\section*{Widening of a saw-damage pit under isotropic etching}

\paragraph{Model.}
An isolated saw-damage pit in a solar wafer is modelled as a hemisphere of radius $a$ centred on the flat surface. Depth $z$ is measured from the original plane. Premises: the solid recedes along its normal at one constant speed $v$, independent of orientation, position and damage, and the wafer is not etched through. After time $t$ the plane has receded by $h=vt$.

\paragraph{Shape.}
By Huygens' construction, the liquid fills all points within distance $h$ of the initial liquid. Initially it is the union of the half-space $z\le 0$ and a ball of radius $a$. It therefore becomes the union of $z\le h$ and a concentric ball of radius $a+h$. The depth below the new plane is
\begin{equation}
d=(a+h)-h=a .
\end{equation}
The rim, of radius $r$, lies where sphere and plane meet:
\begin{equation}
r^2+h^2=(a+h)^2 \quad\Rightarrow\quad r=\sqrt{a^2+2ah}. \label{eq:rim}
\end{equation}
The depth-to-width ratio is
\begin{equation}
A=\frac{d}{2r}=\frac{1}{2\sqrt{1+2h/a}}\sim\sqrt{\frac{a}{8h}}\qquad (h/a\to\infty). \label{eq:aspect}
\end{equation}

\paragraph{Question.}
Take $a=3\,\mu$m, $t=300$ s and an assumed rate $v=40$ nm/s. The model then gives $h=12\,\mu$m, $r=9\,\mu$m and $A=0.167$. How do $d$, $r$ and $A$ respond if, separately,
(i) the time is doubled,
(ii) the rate is multiplied by 0.8,
(iii) the initial radius is halved?

\paragraph{Reasoning.}
Floor and plane descend equally fast, so changing $v$ or $t$ leaves the depth unchanged. More removal widens and flattens the pit: (i) raises $r$ and lowers $A$, and (ii) does the reverse. A smaller pit ends up shallower and narrower. Since $A$ is a function of $h/a$, (iii) must lower $A$ by the same factor as (i).

For the sizes, differentiate \eqref{eq:rim}:
\begin{equation}
s\equiv\frac{\partial\ln r}{\partial\ln h}=\frac{h}{a+2h},\qquad
\frac{\partial\ln r}{\partial\ln a}=1-s .
\end{equation}
Since $0<s<1/2$, doubling the time widens the pit by less than a factor $\sqrt2$. Here $s=0.444$. Holding $s$ fixed gives the estimates:
\begin{itemize}
\item $h\to kh$ multiplies $r$ by $k^{s}$ and $A$ by $k^{-s}$;
\item $a\to ka$ multiplies $r$ by $k^{1-s}$ and $A$ by $k^{s}$.
\end{itemize}

\paragraph{Calculation.}
Primes mark the changed case. With $f(k)=\sqrt{1+2s(k-1)}$ and the reference value of $s$, \eqref{eq:rim} and \eqref{eq:aspect} give
\begin{equation}
h\to kh:\qquad \frac{r'}{r}=f(k),\qquad \frac{A'}{A}=\frac{1}{f(k)},
\end{equation}
\begin{equation}
a\to ka:\qquad \frac{r'}{r}=k\,f(1/k),\qquad \frac{A'}{A}=\frac{1}{f(1/k)}.
\end{equation}

\begin{center}
\begin{tabular}{lccccc}
\hline
 & $d'/d$ & \multicolumn{2}{c}{$r'/r$} & \multicolumn{2}{c}{$A'/A$}\\
Change & & estimated & calculated & estimated & calculated\\
\hline
(i) & 1 & 1.361 & 1.374 & 0.735 & 0.728\\
(ii) & 1 & 0.906 & 0.907 & 1.104 & 1.103\\
(iii) & 1/2 & 0.680 & 0.687 & 0.735 & 0.728\\
\hline
\end{tabular}
\end{center}

All signs are as predicted, and the largest relative deviation of an estimate from its calculated factor is 1.0\%. The direction of their error follows from
\begin{equation}
\frac{\partial^2\ln r}{\partial(\ln h)^2}=\frac{\partial^2\ln r}{\partial(\ln a)^2}=s(1-2s)>0 .
\end{equation}
Each estimate of $\ln r$ is a tangent to a convex curve, so it underestimates $r$ and hence overestimates $A$.

\paragraph{Consequence.}
Doubling the time lowers $A$ by 27.2\%. Halving $A$ requires quadrupling $1+2h/a$:
\begin{equation}
h'=4h+\tfrac32 a .
\end{equation}
For the model pit this means removing $52.5\,\mu$m, which takes 4.375 times as long as the reference etch.

The plot below shows $A$ against the removed thickness $h$ for $a=3\,\mu$m on logarithmic axes, together with the estimate at fixed $s=0.444$ and the asymptote $\sqrt{a/(8h)}$. The estimate touches the full result at the reference etch, $h=12\,\mu$m, and lies above it everywhere else. The full curve steepens only towards the slope $-1/2$ of the asymptote, which is why halving $A$, at $h'=52.5\,\mu$m, takes more than four times the reference removal.

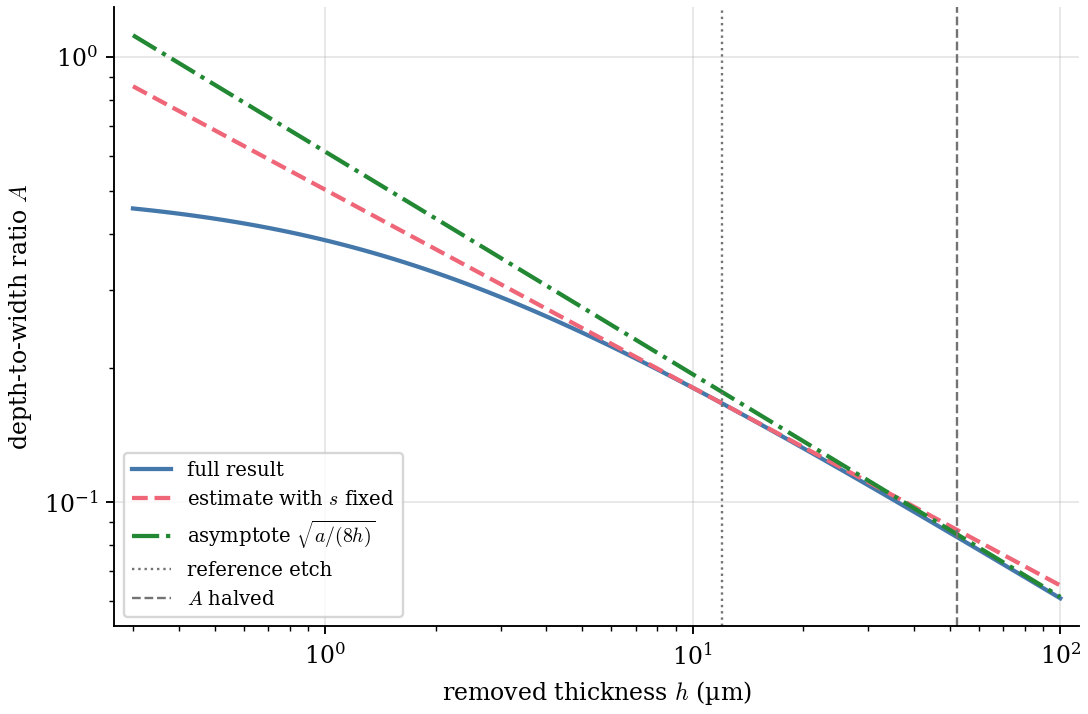

